Appendix. Electron counts of hypervalent chains, square nets and cubic lattices

A.1 Premises and definitions

(P1) Lattice. Identical atoms occupy the sites R of a lattice of spacing a along the first d Cartesian axes, with unit vectors e_j (j = 1, …, d). This is a linear chain for d = 1, a square net for d = 2 and a simple cubic lattice for d = 3. Each atom has 2d nearest neighbours, and there are d bonds per atom. The lattice has M atoms and periodic boundaries, with M → ∞. Its geometry is held fixed while the electron count varies.

(P2) Orbitals. Each atom carries one s and three p orbitals, and all orbitals are orthonormal. The p level is the zero of energy, and the s level lies at −Δ. The positive lobe of each p orbital points along the positive direction of its axis. The d orbitals p_j along the lattice axes are called longitudinal, and the other 3 − d are called transverse.

(P3) Electrons. The electrons are independent and fill the levels at zero temperature, two to a level, up to the Fermi level μ. The matrix elements do not depend on the filling.

(P4) Hopping. The Hamiltonian couples nearest neighbours through two-centre integrals. With the left orbital on R and the right orbital on R + a e_j, the nonzero elements are

⟨s|H|s⟩ = −t_s,
⟨p_j|H|p_j⟩ = +t_σ,
⟨p_i|H|p_i⟩ = −t_π for i ≠ j,
⟨s|H|p_j⟩ = +t_sp, ⟨p_j|H|s⟩ = −t_sp.

Here t_σ > 0, and t_s, t_π and t_sp are non-negative. The two s–p elements have opposite signs because p_j is odd along the bond.

(P5) Deep s level. The level separation satisfies Δ > 2d t_s + 2t_σ.

(P6) Weak s–p mixing and weak π bonding. Sections A.3 and A.4 take the limit t_sp = t_π = 0. Sections A.5 and A.6 restore both couplings.

Let N be the number of valence electrons per atom, with 2 ≤ N ≤ 8, and let U(N) be the sum of the occupied one-electron energies per atom. An uncoupled atom holds two electrons at −Δ and the rest at zero. The bond energy per atom, counted positive for binding, is therefore

B(N) = −2Δ − U(N).

Added electrons enter at the Fermi level, so that

∂B/∂N = −μ. (A1)

A ground state is called electron-rich if its lowest, s-derived band and all its transverse p bands are full. These bands then hold the lone pairs. The optimum count N* of a given lattice is defined as the count of the electron-rich ground state with the largest B.

A.2 Bloch Hamiltonian

For each orbital α, form the Bloch sum

|α, k⟩ = (1/√M) Σ_R exp(ik·R) |α, R⟩,

and write q_j = k_j a, with −π < q_j ≤ π. An element of H(k) is the on-site term plus the hopping integrals to the neighbours at ±a e_j, weighted by exp(±iq_j). Equal integrals in the two directions combine into 2 cos q_j, and opposite ones into 2i sin q_j. Premise (P4) then gives

H_ss = −Δ − 2t_s Σ_j cos q_j,
H_jj = 2t_σ cos q_j − 2t_π Σ_(i≠j) cos q_i (longitudinal),
H_ll = −2t_π Σ_j cos q_j (transverse),
H_sj = 2i t_sp sin q_j = −H_js, (A2)

where the sums run over the d lattice axes. All other elements vanish. In particular, each transverse orbital forms a band of its own for any values of the couplings.

A.3 Bands in the weak-coupling limit

For t_sp = t_π = 0 the matrix (A2) is diagonal, and its four bands fall into three classes.

First, there is one s band. Its top lies at −Δ + 2d t_s, which by (P5) is below −2t_σ, the bottom of the p bands. It is therefore full for every N ≥ 2. Each cosine averages to zero over the Brillouin zone, so the full band contributes −2Δ to U and nothing to B. It is a nonbonding s pair.

Second, there are 3 − d transverse bands, flat at zero energy. They hold up to 2(3 − d) electrons per atom and contribute nothing to B at any filling.

Third, there are d longitudinal σ bands,

ε_j = 2t_σ cos q_j. (A3)

Each depends on a single component of the wave vector, so the average over the other components is trivial. The σ system of the net or the cubic lattice is thus a set of independent chains running along the axes.

Consider one σ band and drop the index j. Its minimum lies at q = π, where the signs of the orbitals alternate and lobes of equal sign face each other. The occupied states are those with q_F ≤ |q| ≤ π. Including spin, the band holds

n = 2 × 2(π − q_F)/(2π) = 2(1 − q_F/π)

electrons per atom, so that q_F = π(1 − n/2). Setting μ = 2t_σ cos q_F and using arccos x = π/2 − arcsin x gives

n = 1 + (2/π) arcsin(μ/(2t_σ)), |μ| ≤ 2t_σ. (A4)

The energy of the band per atom is the integral over the occupied states. With q running from q_F to π,

u(n) = (2/π) ∫ 2t_σ cos q dq = −(4t_σ/π) sin q_F = −(4t_σ/π) sin(πn/2). (A5)

Define the σ bond order P as minus the spin-summed density-matrix element between neighbouring longitudinal orbitals. With this sign, two electrons in the bonding orbital (p − p′)/√2 of an isolated pair of atoms give P = 1. Each occupied Bloch level contributes −(2/M) cos q, and with the same limits of integration

P(n) = −(2/π) ∫ cos q dq = (2/π) sin(πn/2). (A6)

Hence u = −2t_σP. On the interval 0 ≤ n ≤ 2 the bond order has a single maximum, P = 2/π at n = 1. At this half filling μ = 0 and q_F = π/2: all bonding levels (cos q < 0) are occupied and all antibonding levels (cos q > 0) are empty.

A.4 The optimum count

The d σ bands have the same dispersion and share one Fermi level, so by (A4) they have the same filling n. They supply the whole bond energy:

B = −d u(n) = B_max sin(πn/2), with B_max = 4d t_σ/π. (A7)

The relation between n and N depends on where μ lies relative to the flat bands.

For μ < 0 the transverse bands are empty and n < 1. The count is N = 2 + dn, which gives n = (N − 2)/d.

For μ = 0 the σ bands stay at n = 1 while the transverse bands take up between 0 and 2(3 − d) electrons. The count runs from 2 + d to 8 − d.

For μ > 0 the transverse bands are full and n > 1. The count is N = 2 + dn + 2(3 − d), which gives n = 2 − (8 − N)/d.

Inserting these fillings in (A7), and using sin(π − x) = sin x in the last case, yields

B = B_max sin[π(N − 2)/(2d)] for 2 ≤ N ≤ 2 + d,
B = B_max for 2 + d ≤ N ≤ 8 − d,
B = B_max sin[π(8 − N)/(2d)] for 8 − d ≤ N ≤ 8. (A8)

For d = 1 and d = 2 the bond energy has a plateau. The transverse bands are full from the upper end of this plateau onwards, so the electron-rich ground states are those with N ≥ 8 − d. An excess of x electrons per atom beyond that end enters antibonding σ levels, and (A8) becomes

B(8 − d + x) = B_max cos[πx/(2d)], 0 ≤ x ≤ d. (A9)

This decreases strictly with x and vanishes at the closed shell N = 8, so the optimum is x = 0. For d = 3 there are no transverse bands, and the plateau shrinks to the single maximum N = 5. In all three cases the optimum consists of one s pair, d half-filled σ bands and 3 − d transverse lone pairs:

N* = 2 + d + 2(3 − d) = 8 − d. (A10)

The electrons per atom are distributed as follows.

Lattice         d    s pair    σ bands    p lone pairs    N*
Linear chain    1    2         1          4               7
Square net      2    2         2          2               6
Simple cubic    3    2         3          0               5

At the optimum, d σ electrons per atom are shared among d bonds per atom. Each bond thus has one electron and, by (A6), the order 2/π. A Lewis structure with a full electron pair in each of the 2d bonds, together with the 4 − d lone pairs (the s pair included), would surround each atom with 4d + 2(4 − d) = 8 + 2d electrons. This exceeds an octet and is the sense in which the lattices are called hypervalent.

The plateau of the bond energy narrows from the chain to the square net and shrinks to a single maximum for the cubic lattice, as the plot of (A8) shows in units of t_σ for t_sp = t_π = 0. The optimum counts N* = 7, 6 and 5 mark the upper ends of the two plateaus and the cubic maximum. Beyond them the added electrons enter antibonding σ levels, and B falls to zero at the closed shell N = 8.

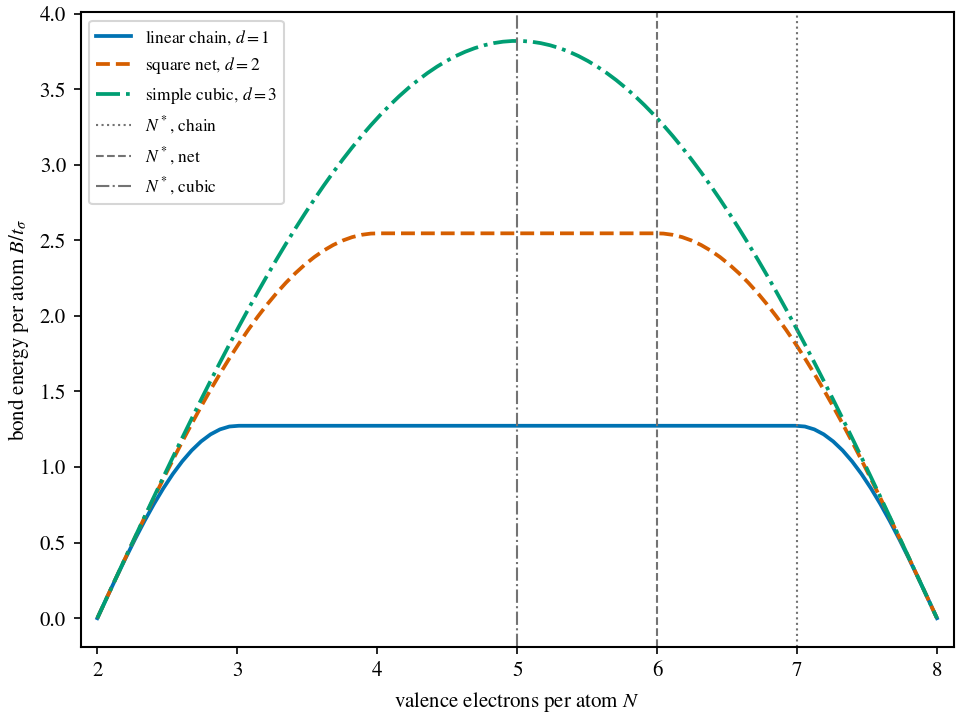

A.5 Stability of the count at small couplings

Now let t_π and t_sp be nonzero. The lowest eigenvalue of H(k) cannot exceed the diagonal element H_ss, so the lowest band still lies below −2t_σ.

For d = 1 and d = 2, the transverse bands reach up to 2d t_π by (A2). An electron-rich state therefore needs μ ≥ 2d t_π, and in this range B falls with N by (A1). The optimum has the Fermi level μ* = 2d t_π, with the transverse bands just full. For d = 3, (A1) places the maximum of B at μ* = 0.

It remains to count the electrons in the block formed by the s and longitudinal orbitals. The π terms in this block are diagonal, and none exceeds 2d t_π in magnitude. The s–p terms form a matrix whose nonzero eigenvalues are ±2t_sp √(Σ_j sin² q_j). The norm of the whole perturbation is therefore at most

w = 2d t_π + 2√d t_sp.

By Weyl's inequality for Hermitian matrices, each ordered eigenvalue moves by at most w. Since 0 ≤ μ* ≤ w, the number of electrons in the block lies between the unperturbed numbers at the Fermi levels −w and 2w. Applying (A4) to the d σ bands, and adding the s pair and the full transverse bands, gives

|N* − (8 − d)| ≤ (2d/π) arcsin(w/t_σ), for w < t_σ. (A11)

The optimum count thus tends to 8 − d as t_π/t_σ and t_sp/t_σ tend to zero.

A.6 Closed form for the chain

For d = 1 the count can be found without expanding in the couplings. Assume t_π < t_σ, write c = cos q, and take an energy E with |E| < 2t_σ. The s–p block of (A2) has two bands E₋ ≤ E₊, and its secular determinant is

F(c) = (E − E₋)(E − E₊) = (E + Δ + 2t_s c)(E − 2t_σ c) − 4t_sp²(1 − c²).

Collecting powers of c gives F = Ac² − Gc + C, with

A = 4(t_sp² − t_s t_σ),
G = 2t_σ(E + Δ) − 2t_s E,
C = E(E + Δ) − 4t_sp². (A12)

By (P5), the values at the two ends of the interval are

F(−1) = (E + Δ − 2t_s)(E + 2t_σ) > 0,
F(1) = (E + Δ + 2t_s)(E − 2t_σ) < 0.

A polynomial of degree two or less that changes sign between these ends has a single root between them, and it decreases through that root. The root with negative slope is

c₀(E) = 2C/[G + √(G² − 4AC)]. (A13)

Because E₋ < E, the upper band lies below E where F > 0, that is, for c < c₀. Counting these states as in (A4), the upper band holds

n = 1 + (2/π) arcsin c₀(μ) (A14)

electrons per atom. Setting μ = μ* = 2t_π, and adding two electrons for the lowest band and four for the two transverse π bands, gives

N* = 7 + (2/π) arcsin c₀(2t_π). (A15)

To first order in t_π and t_sp², C equals 2t_πΔ − 4t_sp², and the denominator of (A13) may be replaced by its zeroth-order value 4t_σΔ. Then

N* ≈ 7 + 2t_π/(πt_σ) − 4t_sp²/(πt_σΔ). (A16)

The two corrections have opposite signs. The π coupling raises the top of the lone-pair bands, so more σ levels fill before the lone pairs are complete. The s–p mixing pushes the σ band up, so fewer of its levels lie below a given energy.

If N* > 7, a chain with seven electrons per atom has h holes per atom in its π bands. Each of these two bands, of energy −2t_π cos q, is empty for |q| > π − θ. Thus h = 4θ/π and μ = 2t_π cos θ. The count 2 + n + (4 − h) = 7 requires n = 1 + h, and (A14) becomes

h = (2/π) arcsin c₀(2t_π cos(πh/4)). (A17)

A.7 Illustration: linear Sb chains in Li₂Sb

Model Li₂Sb as uniform, mutually uncoupled linear Sb chains among Li⁺ ions that contribute no orbitals. Each Sb atom brings 5 valence electrons, and each of the two Li atoms per formula unit is assumed to give up its single valence electron. The chain is then made of Sb²⁻ units with N = 7, which is the count (A10) for d = 1. In the limit (P6) these electrons form a 5s pair, two 5p lone pairs and a half-filled 5pσ band.

Take the assumed model parameters Δ = 8 eV, t_σ = 2 eV, t_s = 0.6 eV, t_π = 0.4 eV and t_sp = 1 eV. They satisfy (P5) and t_π < t_σ. The numbers that follow belong to this model.

With t_π and t_sp set to zero, the σ band is 4t_σ = 8 eV wide. The Sb–Sb σ bond order is 0.637, and the bond energy is B_max = 2.55 eV per Sb atom. By (A9), an extra half electron per atom would lower the bond energy to 1.80 eV, and a whole extra electron would cancel it.

With both couplings restored, the π bands are full at μ* = 0.800 eV. Equation (A13) gives c₀ = 0.0886, and (A15) gives N* = 7.056. The first-order form (A16) gives 7.048, made up of a gain of 0.127 from π bonding and a loss of 0.080 from s–p mixing.

At the count of seven supplied by the formula Li₂Sb, (A17) gives h = 0.056 holes per atom. The p lone-pair bands are then 98.6 percent full, and the σ band holds 1.056 electrons per atom. The optimum count of the model chain lies within a tenth of an electron of the seven that Li₂Sb provides.